The attempt below is wrong: it fixes the sign of a Weyl charge without the axial velocity.

On conventions. Take a traceless two-band Hamiltonian with H_cc = −H_vv = m and H_cv = f. The labels c, v follow the Cn eigenvalues u_c ≠ u_v, not the energy order. Measure q from the node, with q± = q_x ± iq_y and m = ħv_z q_z on the axis, v_z ≠ 0. The charge χ is the outward flux of ∇×A divided by 2π, where A = i⟨ψ|∇ψ⟩ for the lower band.

On symmetry. For the anticlockwise rotation R by 2π/n, represented by diag(u_c, u_v), invariance requires f(Rq) = (u_c/u_v)f(q). Since q± gains the factor e^(±2πi/n), the generic leading terms and anticlockwise windings w of arg f are:

• ratio e^(±2πi/n), n = 3, 4, 6: q±, w = ±1;
• ratio e^(±2πi/3), n = 6: q±², w = ±2;
• ratio −1, n = 2, 4, 6: αq₊^(n/2) + βq₋^(n/2), w = (n/2) sgn(|α| − |β|).

On the setting. A model stands in for HgCr₂Se₄ magnetised along [001]; the results are the model's. Assume a cubic lattice of spacing a = 1 nm, with k in units of 1/a, k₀ = 0.8 and t > 0:

m = t(2 + cos k₀ − cos k_x − cos k_y − cos k_z),
f = t(cos k_y − cos k_x − i sin k_x sin k_y).

C4 reverses f, so the ratio is −1. Zeros of f require (k_x, k_y) = (0, 0) or (π, π). On the second line m > 0, leaving two nodes, (0, 0, ±k₀). Near both, f ≈ t(k_x − ik_y)²/2, so w = −2.

The wrong attempt.

(1) Write m = E cos Θ and f = E e^(iγ) sin Θ, with E > 0. The lower state ψ = (e^(iγ) sin(Θ/2), −cos(Θ/2)) gives A = −sin²(Θ/2)∇γ.

(2) Stokes' theorem on a small sphere around the node, punctured at its poles N (q_z > 0) and S, gives χ = −w(cos Θ_N − cos Θ_S)/2.

(3) "Band c lies above v at N and below it at S", so cos Θ_N = −cos Θ_S = 1.

(4) Hence χ = −w = +2 at both nodes (wrong).

The symptom. The Chern number C of a constant-k_z slice jumps by χ as k_z increases through a node. At k_z = −π, m > 0 makes ψ smooth throughout, so C = 0. The attempt gives the sequence 0, 2, 4. But k_z = π is the same plane as −π: the charges must sum to zero.

The faulty line. Line (3) assumes v_z > 0. Here ħv_z = ±ta sin k₀ at k_z = ±k₀: the bands cross back at the second node.

The mended derivation. Keep (1) and (2), and insert cos Θ_N = −cos Θ_S = sgn v_z:

χ = −w sgn v_z, |χ| = |w| ≡ p.

Thus χ = ±2 at ±k₀, and C runs 0, −2, 0. With the leading terms, states between the node energy and E fill a volume ∝ E·E^(2/p). The density of states therefore scales as E^(2/p), here linearly, and cannot reveal the slip.

The size of the error. The charge at −k₀ is off by 4. At zero temperature, with the Fermi level at the nodes, the Hall conductivity (x-current density per y-field) is

σ_xy = −[e²/(2πha)] ∫ C dk_z, from −π to π.

The mended integral is −4k₀, giving σ_xy = 2k₀e²/(πha) = 197 S/cm. The attempt's integral is 4k₀ + 4(π − k₀) = 4π, giving −2e²/(ha) = −775 S/cm. It has the wrong sign, is too large in magnitude by π/k₀ = 3.93, and has lost all dependence on the node separation.

Compared with the mended Chern number C, plotted against k_z for k₀ = 0.8, the attempt's steps the wrong way at −k₀ and stays too high by 4 from there on. The mended curve returns to 0 at +k₀, whereas the attempt's ends at 4, although k_z = π and −π are the same plane. The signed areas under the curves, −4k₀ and 4π, are the two integrals that enter σ_xy.

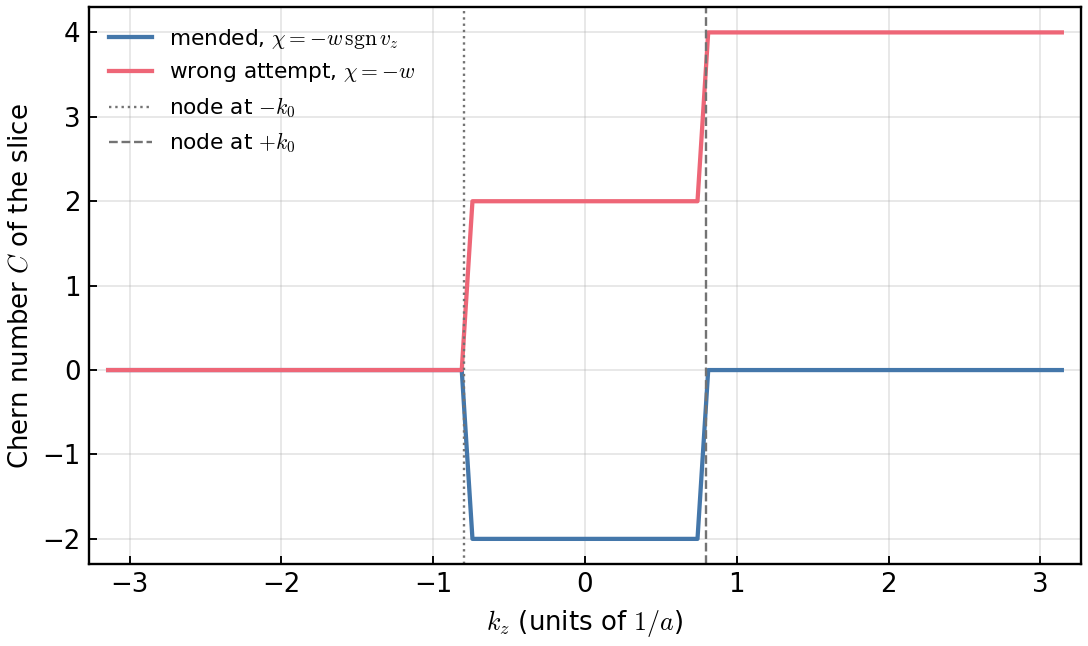

